# Reset current and ambient temperature: comments in the margin

**1. At "reset current".** Let $I_m(T_a)$ be the positive steady heater current at which a chosen point of the phase-change film just reaches the melting temperature $T_m$. All heat sinks are at the ambient temperature $T_a<T_m$. A reference ambient $T_0<T_m$ serves for comparison. Temperatures are in kelvin unless Celsius is named.

The system is a model GeTe radio-frequency switch whose heater, of electrical resistance $R$, is the sole heat source. The thermal resistance $R_{th}$ is the temperature rise at the chosen point divided by the heater power. Neither resistance depends on temperature.

The ambient is −40 °C, or 233.15 K, and the reference is 25 °C, or 298.15 K. Three parameters are assumed: $T_m$ = 1000 K, $R$ = 20 Ω and $R_{th}$ = 1000 K/W. The numerical results therefore belong to the model.

**2. At "a colder cell needs more current": a wrong attempt.** The argument in this block is faulty and its answer is wrong.

> The pulse must bring the film from $T_a$ to $T_m$, so it must heat it by the factor $T_m/T_a$. The power needed is proportional to this factor, with a constant $C$:
>
> $$P_m(T_a)=C\,\frac{T_m}{T_a}\qquad\text{(W1)}$$
>
> Since $P_m=RI_m^2$, division by the same expression at $T_0$ gives
>
> $$\frac{I_m(T_a)}{I_m(T_0)}=\sqrt{\frac{T_0}{T_a}}\qquad\text{(W2)}$$
>
> At −40 °C the ratio is 1.131, so the current must be raised by 13.1 %. **(Wrong answer.)**

**3. At the wrong answer: the symptom.** Let $T_a$ approach $T_m$. An unheated film is at ambient temperature, so the current needed to reach $T_m$ must go to zero. W2 instead tends to $\sqrt{T_0/T_m}$, which is 0.546 for the model switch. It demands a finite current for a vanishing temperature rise.

The direction of the change gives no warning: W2, too, makes the current grow as the ambient cools.

**4. At W1: the faulty line.** A thermal resistance converts power into a temperature *difference*. W1 puts a *ratio* of absolute temperatures in its place. When $T_a=T_m$, the difference is zero but the ratio is one, so W1 asks for the power $C$ where none is needed. The step from W1 to W2 is correct algebra and carries the fault along.

**5. At "thermal resistance": why one number suffices.** Let the thermal conductivity $\kappa(\mathbf r)$ vary from place to place, but not with temperature or on melting. Write the heat source per volume as $RI^2g(\mathbf r)$, where $g$ integrates to one over the volume and is independent of $I$ and $T_a$. In the steady state

$$\nabla\cdot(\kappa\nabla T)+RI^2g=0,$$

with $T=T_a$ at the sinks and no heat flow through the other outer surfaces. Temperature and normal heat flux are continuous at internal interfaces. Substitute $T=T_a+RI^2\,\theta(\mathbf r)$:

$$\nabla\cdot(\kappa\nabla\theta)+g=0,\qquad \theta=0\ \text{at the sinks}.$$

Neither $I$ nor $T_a$ remains in the problem for $\theta$. Its value at the chosen point is $R_{th}$.

A uniformly heated bar shows this explicitly. Let it have length $L$, cross-section $A$, constant $\kappa$, insulated sides and a sink at each end. Then $g=1/(AL)$ and

$$\theta(x)=\frac{x(L-x)}{2\kappa AL},\qquad R_{th}=\theta(L/2)=\frac{L}{8\kappa A}$$

for the midpoint.

**6. At "melting": one point or a whole region.** The chosen point may lie on the intended edge of the molten region. The condition $T=T_m$ there places the melting isotherm through that point. A stationary solid–liquid boundary absorbs no latent heat, so no latent-heat term enters the steady balance. Moving the chosen point can change $R_{th}$, which cancels from the current ratio as long as the same point is used at both ambients.

**7. At the square root: the mended derivation.** Replace W1 by the balance at the chosen point:

$$T_m-T_a=R_{th}\,R\,I_m^2 .$$

The positive root is

$$I_m(T_a)=\sqrt{\frac{T_m-T_a}{R\,R_{th}}}.$$

Dividing by the same expression at $T_0$ removes both resistances:

$$\boxed{\frac{I_m(T_a)}{I_m(T_0)}=\sqrt{\frac{T_m-T_a}{T_m-T_0}}}$$

With $T_m$, $R$ and $R_{th}$ fixed, the logarithm of $I_m$ depends on $T_a$ through $\tfrac12\ln(T_m-T_a)$. Hence

$$\frac{d\ln I_m}{dT_a}=-\frac{1}{2(T_m-T_a)} .$$

The current now vanishes as $T_a\to T_m$, and the symptom is gone.

The current ratio $I_m(T_a)/I_m(T_0)$ is plotted against the ambient temperature, with $T_0$ = 298.15 K and $T_m$ = 1000 K held fixed. Both curves fall with rising $T_a$ and cross at $T_0$, where the ratio is one. At $T_m$ the boxed formula reaches zero, while W2 still demands 0.546 of the reference current.

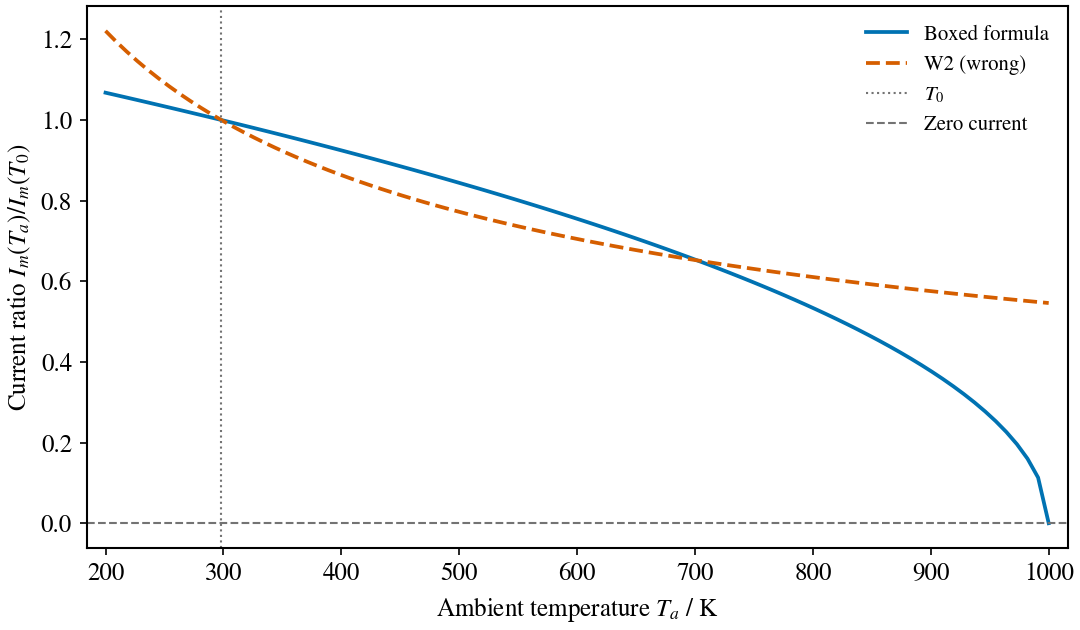

**8. At "temperatures in kelvin": a second check.** Adding the same constant to $T_a$, $T_0$ and $T_m$ leaves the boxed ratio unchanged. Celsius readings may therefore be used in it throughout. W2 fails this check: with Celsius readings its radicand is 25/(−40), which is negative and gives no real current.

**9. At the derivative: a slope is local.** At the reference ambient the slope is −7.12 × 10⁻⁴ K⁻¹. For a finite change, set $x=(T_0-T_a)/(T_m-T_0)$. The boxed ratio is $\sqrt{1+x}$, while the straight line drawn from $T_0$ gives $1+x/2$. Because

$$\left(1+\frac{x}{2}\right)^2=1+x+\frac{x^2}{4},$$

the straight line lies above the square root for every $x>0$. At −40 °C it gives 1.0463, against 1.0453 from the boxed formula.

**10. At −40 °C: the size of the error.** The table compares three drive currents at the cold ambient. The last column is $T_a+R_{th}RI^2$.

| Drive current chosen from | $I$ / mA | $I/I_m(T_0)$ | Temperature at the chosen point / K |
|---|---:|---:|---:|
| Reference value, uncorrected | 187.3 | 1 | 935.0 |
| Boxed formula | 195.8 | 1.045 | 1000.0 |
| W2 (wrong) | 211.8 | 1.131 | 1130.7 |

The correct increase is 4.53 %, not 13.1 %. The wrong current exceeds the correct one by 8.18 %, and the wrong power exceeds the correct one by 17.0 %.

The temperature error follows from inserting W2 into the heat balance:

$$\Delta T=T_a+(T_m-T_0)\frac{T_0}{T_a}-T_m
=\frac{(T_0-T_a)(T_m-T_0-T_a)}{T_a}.$$

For $T_a<T_0$ and $T_a+T_0<T_m$ both factors in the numerator are positive, so the slip overdrives the switch. Here both conditions hold, and the chosen point ends 131 K above the melting temperature instead of at it.